Overshoot and linear crawl of undamped Newton iteration for charge neutrality

Problem

A uniform silicon sample in thermal equilibrium at T = 300 K contains donors of density N = 10¹⁵ cm⁻³. The band gap is E_g = 1.12 eV (compiled value at this temperature, Wing 2021). Describe the sample by a model with Boltzmann statistics, fully ionised donors and assumed effective densities of states N_c = N_v = 2.5 × 10¹⁹ cm⁻³. All numerical results below belong to this model.

The potential ψ at which the sample is neutral is to be computed by Newton's method, starting from ψ₀ = 0. The method is undamped, which means that each correction is applied in full. One iteration is one such update, and the iterates are understood as real numbers, without rounding or overflow.

(a) Derive the neutrality equation and find its root ψ*.

(b) Find the first iterate, and show that the later iterates decrease monotonically to ψ*.

(c) Find the size of the steps on the way down.

(d) Find the number of iterations after which the error is below the thermal voltage, and the number after which it is below δ = 10⁻⁶ V.

(e) Repeat the calculation with the logarithmic damping that replaces a correction Δψ by V_T sign(Δψ) ln(1 + |Δψ|/V_T), where V_T is the thermal voltage.

Solution

(a) The neutrality equation

Let q > 0 be the elementary charge, k_B the Boltzmann constant and e the base of the natural logarithm. The thermal voltage is

V_T = k_BT/q = 25.85 mV.

With the Fermi level E_F and the band edges E_c and E_v, the electron and hole densities are

n = N_c exp[(E_F − E_c)/(k_BT)],   p = N_v exp[(E_v − E_F)/(k_BT)].

Their product does not depend on E_F and defines the intrinsic density:

n_i = √(N_c N_v) exp[−E_g/(2k_BT)] = 2.5 × 10¹⁹ cm⁻³ × exp(−21.662) = 9.78 × 10⁹ cm⁻³.

Let E_i be the position of the Fermi level at which n = p, and define the potential by qψ = E_F − E_i. Then n = n_i exp(ψ/V_T) and p = n_i exp(−ψ/V_T). Neutrality requires n − p = N, so the equation to be solved is

F(ψ) = 2n_i sinh(ψ/V_T) − N = 0.   (1)

Introduce the dimensionless potential u = ψ/V_T and the dimensionless doping

a = N/(2n_i) = 51122.95.

Equation (1) becomes sinh u = a. Since sinh increases strictly and takes every real value, there is a single root,

u* = arsinh a = ln[a + √(a² + 1)].

Subtracting ln(2a) leaves ln[(1 + √(1 + a⁻²))/2]. The inequalities √(1 + y) < 1 + y/2 and ln(1 + y) < y, valid for y > 0, then give

ln(2a) < u* < ln(2a) + 1/(4a²).   (2)

For N ≫ n_i the root is therefore ψ* ≈ V_T ln(N/n_i). With the given data,

u* = 11.5351,   ψ* = V_T u* = 0.298206 V.

(b) The overshoot

Newton's method replaces F by its tangent at the current iterate and takes the zero of the tangent as the next iterate:

ψₖ₊₁ = ψₖ − F(ψₖ)/F′(ψₖ),   F′(ψ) = (2n_i/V_T) cosh(ψ/V_T) = (n + p)/V_T.

In the dimensionless variable this reads

uₖ₊₁ = g(uₖ),   g(u) = u − s(u),   s(u) = (sinh u − a)/cosh u.   (3)

Thus s is the downward step in units of V_T. At the starting point s(0) = −a, so that u₁ = a, or

ψ₁ = V_T N/(2n_i) = 0.02585 V × 51123 = 1322 V.   (4)

The first iterate is 4432 times the root. The overshoot comes from the slope at the starting point, where the carrier density n + p has its minimum 2n_i:

F′(0) = 2n_i/V_T = 7.57 × 10¹¹ cm⁻³ V⁻¹.

At the root, where cosh u* = √(1 + a²), the slope is

F′(ψ*) = √(N² + 4n_i²)/V_T = 3.87 × 10¹⁶ cm⁻³ V⁻¹.

The tangent at ψ = 0 has to make up the whole deficit N with the first of these slopes, which takes the potential (4).

At the first iterate log₂(sinh u₁) = 73754, so sinh u₁ cannot be stored in a floating-point format whose range ends at 2^1024. Multiplying the numerator and denominator of s by 2τ, with τ = exp(−u), gives the equivalent form

s = (1 − τ² − 2aτ)/(1 + τ²),

which contains no growing exponential for u > 0.

Because sinh a > a, the first iterate u₁ = a lies above the root. For any u > u* the numerator of s is positive, and s = tanh u − a/cosh u is less than tanh u. Hence

0 < s(u) < 1   for u > u*.   (5)

Differentiating (3) gives

g′(u) = (sinh u − a) sinh u/cosh²u = s(u) tanh u,

so g is increasing for u > u*. Since g(u*) = u*, it follows that u* < g(u) < u there. From k = 1 on, the iterates thus form a decreasing sequence bounded below by u*. Its limit must satisfy s = 0 and is therefore the root. The iteration converges, but by (5) each step of the descent is shorter than V_T.

(c) The crawl

Define the dimensionless error x = u − u* = (ψ − ψ*)/V_T. The addition theorem gives

a = sinh(u − x) = sinh u cosh x − cosh u sinh x.

Inserting this in (3) yields s = sinh x − (cosh x − 1) tanh u. With cosh x − sinh x = exp(−x), this becomes

s = 1 − exp(−x) + r,   r = (1 − tanh u)(cosh x − 1).   (6)

To bound r for x > 0, put t = exp(−x), so that 0 < t < 1. Then cosh x − 1 = (1 − t)²/(2t), and

1 − tanh u = 2/[exp(2u) + 1] < 2t² exp(−2u*).

The product is less than t(1 − t)² exp(−2u*). The function t(1 − t)² has its maximum 4/27 at t = 1/3, and exp(−2u*) < 1/(4a²) by (2). Therefore

0 < r < 1/(27a²) = 1.42 × 10⁻¹¹.

The error obeys the recurrence

xₖ₊₁ = xₖ − 1 + exp(−xₖ) − rₖ,   x₁ = a − u* = 51111.42,   (7)

where rₖ is the value of r at the kth iterate.

Equations (5) and (6) confine the step to 1 − exp(−x) < s < 1. It is within one percent of V_T as long as x > ln 100, that is, as long as ψ exceeds ψ* by more than 0.119 V. The iteration thus descends from 1322 V in steps of nearly 25.85 mV, and the error falls linearly with k. In terms of densities, the step is V_T(n − p − N)/(n + p). When n is much larger than both p and N, the electron density cancels from this quotient, and the step no longer depends on the distance to the root.

The recurrence (7) also contains the quadratic phase. For x > 0 we have 1 − exp(−x) < x, and integration from 0 to x gives x − 1 + exp(−x) < x²/2. As rₖ is positive,

xₖ₊₁ < xₖ²/2   for k ≥ 1.   (8)

Since g′(u*) = 0 and g″(u*) = tanh u*, Taylor's theorem shows that the ratio xₖ₊₁/xₖ² tends to (tanh u*)/2 = 0.500. Once xₖ < 1, the bound (8) more than halves the error at each step. We take this condition as the onset of quadratic convergence and denote by K the first index k ≥ 1 at which it holds.

The error x runs along the horizontal axis of the figure, which shows the step s from (3) on logarithmic scales for N = 10¹⁵ cm⁻³ and T = 300 K. For x ≪ 1 the step follows the line s = x, so one iteration removes almost the whole error. Beyond x = 1 it levels off at one thermal voltage, however far away the root is, and this plateau is the crawl.

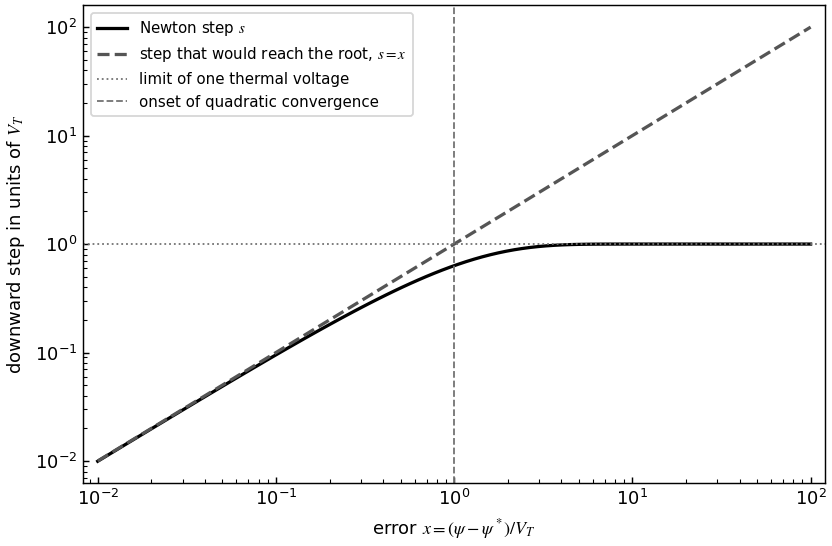

(d) The number of iterations

If every step of the descent were equal to V_T, the dimensionless error would be

zₖ = x₁ − (k − 1) = a − u* − k + 1.

By (5) the true steps are shorter, so xₖ ≥ zₖ.

For an upper bound, consider wₖ = exp(xₖ) − 1, which is the relative error of the electron density at the kth iterate. Dropping the positive rₖ from (7), and writing t = exp(−xₖ), gives wₖ₊₁ < exp(xₖ − 1 + t) − 1. Subtracting wₖ/e from both sides leads to

wₖ₊₁ − wₖ/e < exp(xₖ − 1) [exp(t) − 1 − (e − 1)t].

The convex function exp(t) lies below its chord 1 + (e − 1)t for 0 < t < 1, so the square bracket is negative. Each step therefore reduces w by more than a factor e. Starting from w₁ < exp(x₁), we obtain wₖ < exp(zₖ). The two bounds together are

zₖ ≤ xₖ < ln[1 + exp(zₖ)]   for k ≥ 1.   (9)

The width of this bracket is ln[1 + exp(−zₖ)], which is less than exp(−zₖ). The bracket thus fixes the iterates of the long descent without their being computed one by one.

By the lower bound, x_K < 1 requires z_K < 1, or K > a − u*. By the upper bound, xₖ < 1 is assured once zₖ ≤ ln(e − 1), that is, for k ≥ a − u* + 1 − ln(e − 1). The smallest integer that meets this condition exceeds the right side by less than one. Hence

a − u* < K < a − u* + 2 − ln(e − 1).   (10)

The interval has the length 2 − ln(e − 1) = 1.46, whatever the doping. With (2), the result for N ≫ n_i is

K ≈ N/(2n_i) − ln(N/n_i).   (11)

Since u*/a tends to zero as a grows, the leading term is N/(2n_i). At fixed n_i the work is asymptotically proportional to the doping, although the root itself grows as its logarithm.

For the present data, (10) reads

51111.42 < K < 51112.88.

This interval contains a single integer, so K = 51112. The leading term N/(2n_i) exceeds it by 0.021 percent.

For the remaining iterations, write (8) as xₖ₊₁/2 < (xₖ/2)². Applying it m times from x_K < 1 gives

x_(K+m) < 2 × 2^(−2^m).

The error in the potential is therefore below δ as soon as

m ≥ log₂[log₂(2V_T/δ)] = 3.97,   (12)

so that 4 further iterations suffice.

The individual iterates follow from (9) and (3). At k = K − 12 we have zₖ = 12.419, and the width of the bracket (9) is 4.04 × 10⁻⁶. Because g is increasing, the two sequences obtained by applying (3) to the ends of this bracket enclose all later iterates. Through k = K + 4, the values of xₖ from the two sequences agree to better than one part in a thousand. The table lists the start of the iteration, with k = 2 taken from (9), and then the lower of the two sequences.

k | ψₖ in V | xₖ
0 | 0 | −11.54
1 | 1321.631 | 51111.42
2 | 1321.605 | 51110.42
51100 | 0.6193 | 12.42
51109 | 0.3871 | 3.44
51110 | 0.3621 | 2.47
51111 | 0.3384 | 1.55
51112 | 0.3180 | 0.766
51113 | 0.304174 | 0.231
51114 | 0.298845 | 0.0247
51115 | 0.298214 | 3.03 × 10⁻⁴
51116 | 0.298206 | 4.58 × 10⁻⁸

At k = K + 3 the error is 7.8 × 10⁻⁶ V, still above δ, and at k = K + 4 it is 1.2 × 10⁻⁹ V. The undamped method needs 51116 iterations in all: one for the overshoot, 51111 for the descent to within V_T of the root, and four in the quadratic phase.

(e) Logarithmic damping

Call the damped dimensionless iterates vₖ, with v₀ = 0. The Newton correction is Δₖ = −s(vₖ), and the update is

vₖ₊₁ = vₖ + sign(Δₖ) ln(1 + |Δₖ|).

The first correction is again Δ₀ = a, but it now produces v₁ = ln(1 + a), a potential of 0.2803 V. Substituting τ = 1/(1 + a) in the second form of s gives

Δ₁ = a²/(a² + 2a + 2).

This is positive, so

exp(v₂) = (1 + a)(1 + Δ₁) = 2a + 2/(a² + 2a + 2),

and therefore

v₂ = ln(2a) + ln{1 + 1/[a(a² + 2a + 2)]}.

The second term is positive and less than 1/[a(a² + 2a + 2)]. This in turn is less than 1/(4a²), because a² + 2a + 2 − 4a = (a − 1)² + 1 > 0. Thus v₂ lies in the same interval (2) as the root, and

V_T |v₂ − u*| < V_T/(4a²) = V_T (n_i/N)² = 2.5 × 10⁻¹² V.

This bound is below δ, whereas the first damped iterate is still 17.9 mV short of the root. From the same starting point and for the same tolerance, the damped iteration takes two steps and the undamped iteration takes 51116.